# Grid pinning of a phase-field domain wall

Dear colleague,

A continuum domain wall has the same energy wherever its centre sits. Put on a grid, it acquires an energy that repeats with the grid step $h$. One degree of freedom, the wall centre $X$, is enough to obtain this pinning in closed form. I apply it to your PbTiO3 simulation with $\xi=$ 0.5 nm and $h=$ 0.4 nm.

## The model

Take a flat 180° wall between $-P_0$ and $+P_0$, with gradient coefficient $g$ and the quartic energy per area

$$
E=h\sum_n\left[\frac{g}{2\xi^2P_0^2}\,(P_0^2-P_n^2)^2+\frac g2\left(\frac{P_{n+1}-P_n}{h}\right)^2\right].
$$

The sum runs over an infinite grid. Varying $P_n$ turns the gradient term into $-g(P_{n+1}-2P_n+P_{n-1})/h^2$ per unit length, the three-point central difference. As $h\to0$ the wall is $P_0\tanh[(x-X)/\xi]$, with energy $\sigma_0=4gP_0^2/(3\xi)$.

Now hold this profile rigid on the grid:

$$
P_n=P_0u_n,\qquad u_n=\tanh s_n,\qquad s_n=n\delta-\frac X\xi,\qquad \delta=\frac h\xi .
$$

The nodes are not relaxed, so every pinning energy below belongs to the sampled tanh profile. In units of $\sigma_0$,

$$
\frac{E(X)}{\sigma_0}=\frac38\left[\delta\sum_n\operatorname{sech}^4s_n+\frac1\delta\sum_n(u_{n+1}-u_n)^2\right].
$$

## Solving it

**Gradient sum.** The subtraction formula for tanh gives $u_nu_{n+1}=1-\coth\delta\,(u_{n+1}-u_n)$. Hence

$$
(u_{n+1}-u_n)^2=2\coth\delta\,(u_{n+1}-u_n)-\operatorname{sech}^2s_n-\operatorname{sech}^2s_{n+1}.
$$

The first term telescopes, because $u_n$ runs from $-1$ to $1$:

$$
\sum_n(u_{n+1}-u_n)^2=4\coth\delta-2\sum_n\operatorname{sech}^2s_n .
$$

**Fourier transforms.** Let $S_k(q)=\int_{-\infty}^{\infty}\operatorname{sech}^k s\,\cos(qs)\,ds$. For $S_2$ with $q>0$, integrate $e^{iqs}\operatorname{sech}^2s$ around a strip of height $\pi$. The double pole at $s=i\pi/2$ has residue $-iq\,e^{-\pi q/2}$, so

$$
S_2(q)=\frac{2\pi q\,e^{-\pi q/2}}{1-e^{-\pi q}}=\frac{\pi q}{\sinh(\pi q/2)} .
$$

Since $(\operatorname{sech}^2s)''=4\operatorname{sech}^2s-6\operatorname{sech}^4s$, it follows that $S_4=(q^2+4)S_2/6$.

**Poisson summation.** For these smooth, even, exponentially decaying functions,

$$
\delta\sum_n\operatorname{sech}^k s_n=S_k(0)+2\sum_{m\ge1}S_k\!\left(\frac{2\pi m}{\delta}\right)\cos\frac{2\pi mX}{h}.
$$

With $S_2(0)=2$ and $S_4(0)=4/3$, collecting terms gives

$$
\frac{E(X)}{\sigma_0}=\bar e+\sum_{m\ge1}A_m\cos\frac{2\pi mX}{h},\qquad
\bar e=\frac12+\frac{3(\delta\coth\delta-1)}{2\delta^2},
$$

$$
A_m=\frac{\pi^2m/\delta}{\sinh(\pi^2m/\delta)}\left[1+\frac{\pi^2m^2-3}{\delta^2}\right].
$$

This holds for any $\delta>0$. Every $A_m$ is positive, so a wall centred on a node has the highest energy. The first harmonic is lowest midway between nodes.

## Comparison with the exponential law

For $h\ll\xi$ the first harmonic becomes

$$
A_1\simeq2\pi^2(\pi^2-3)\left(\frac{\xi}{h}\right)^3e^{-\pi^2\xi/h}.
$$

For this sampled tanh wall at $h\ll\xi$, the pinning thus has period $h$, an exponential $e^{-\pi^2\xi/h}$ and a cubic prefactor. The exponent comes from the pole of the profile at a distance $\pi\xi/2$ from the real axis, multiplied by the grid wave number $2\pi/h$.

Your grid has $\delta=$ 0.80, so $h$ is not much smaller than $\xi$. The two forms give:

- closed form: $A_1=$ 0.00127;
- leading form: 0.00116, which is 0.915 of the closed form;
- bare exponential: 4.39 × 10⁻⁶.

The leading form therefore still gives the size of the pinning at this step. The bare exponential is too small by a factor of 290, so the prefactor must be kept. The second harmonic is 4.34 × 10⁻⁵ of the first.

The first-harmonic amplitude $A_1$ is plotted on a logarithmic scale against the grid step $h$, with $\xi=$ 0.5 nm held fixed. The closed and leading forms nearly coincide over the whole range, while the bare exponential stays far below both. The gap to the bare exponential narrows as $h$ grows, as the cubic prefactor requires.

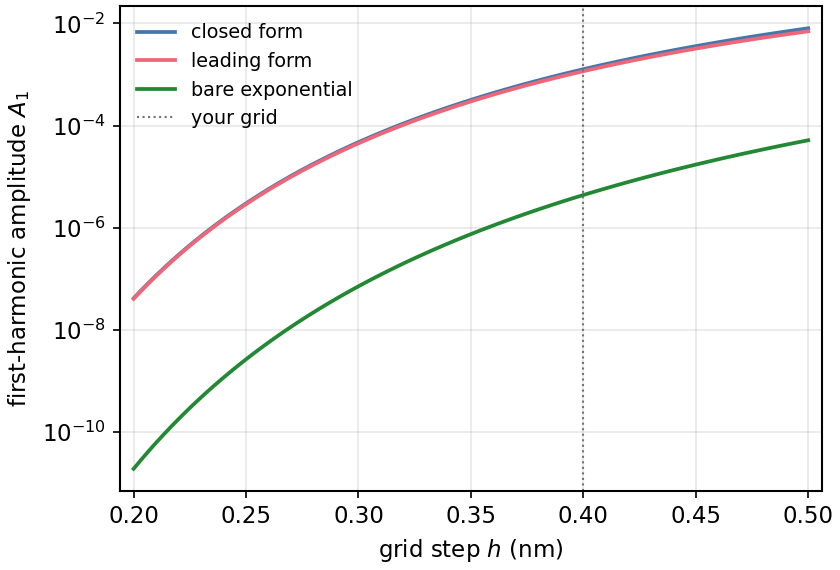

The phrase "central difference" can also mean the two-step gradient $(P_{n+1}-P_{n-1})/(2h)$ in the energy. The same telescoping, with $2\delta$ in the tanh formula, then replaces $\pi^2m^2-3$ by $\pi^2m^2-3/4$. The exponential is unchanged, and $A_1$ becomes 0.00165.

## What it means for your run

To turn $A_1$ into a field, I use an assumed wall energy $\sigma_0=$ 0.1 J/m² and an assumed polarisation $P_0=$ 0.8 C/m². The results are therefore the model's, not measured properties of PbTiO3.

The energy difference between a node-centred and a midway wall is $2A_1\sigma_0=$ 0.254 mJ/m², keeping the first harmonic. A field $F$ along the polarisation drives the wall with the continuum pressure $2P_0F$. The steepest slope of the first harmonic is $2\pi A_1\sigma_0/h$, so the rigid wall is held up to

$$
F_{\rm pin}=\frac{\pi A_1\sigma_0}{P_0h}.
$$

With $\xi$, $\sigma_0$ and $P_0$ fixed, the grid step alone changes the result:

| $h$ (nm) | $e^{-\pi^2\xi/h}$ | $A_1$ | $F_{\rm pin}$ (V/m) |
|---:|---:|---:|---:|
| 0.2 | 1.92 × 10⁻¹¹ | 4.17 × 10⁻⁸ | 81.9 |
| 0.3 | 7.18 × 10⁻⁸ | 4.74 × 10⁻⁵ | 6.21 × 10⁴ |
| 0.4 | 4.39 × 10⁻⁶ | 0.00127 | 1.25 × 10⁶ |
| 0.5 | 5.17 × 10⁻⁵ | 0.00803 | 6.31 × 10⁶ |

Going from 0.4 nm to 0.2 nm divides $A_1$ by 3.04 × 10⁴.

Two consequences help in reading your output.

1. **The mean wall energy does not measure the pinning.** For small $\delta$, $\bar e\simeq1-\delta^2/30$, so its error falls as a power of $h$ while the pinning falls exponentially. On your grid the mean lies 2.01 percent below $\sigma_0$, but the full swing with position is 0.254 percent of $\sigma_0$. The shift of the mean exerts no force on the wall, because it does not depend on $X$.

2. **The period does not reveal the crystal lattice.** Your step is 1.02 times the lattice constant $a=$ 3.904 Å of tetragonal PbTiO3 (compiled value at 300 K, Wikipedia). A pinning period close to $a$ may thus look like a lattice effect. Yet the continuum energy contains no lattice, and the period found here is $h$. Repeat the run with another $h$ and the same $\xi$: in this model the period follows the grid, and the threshold field follows the table.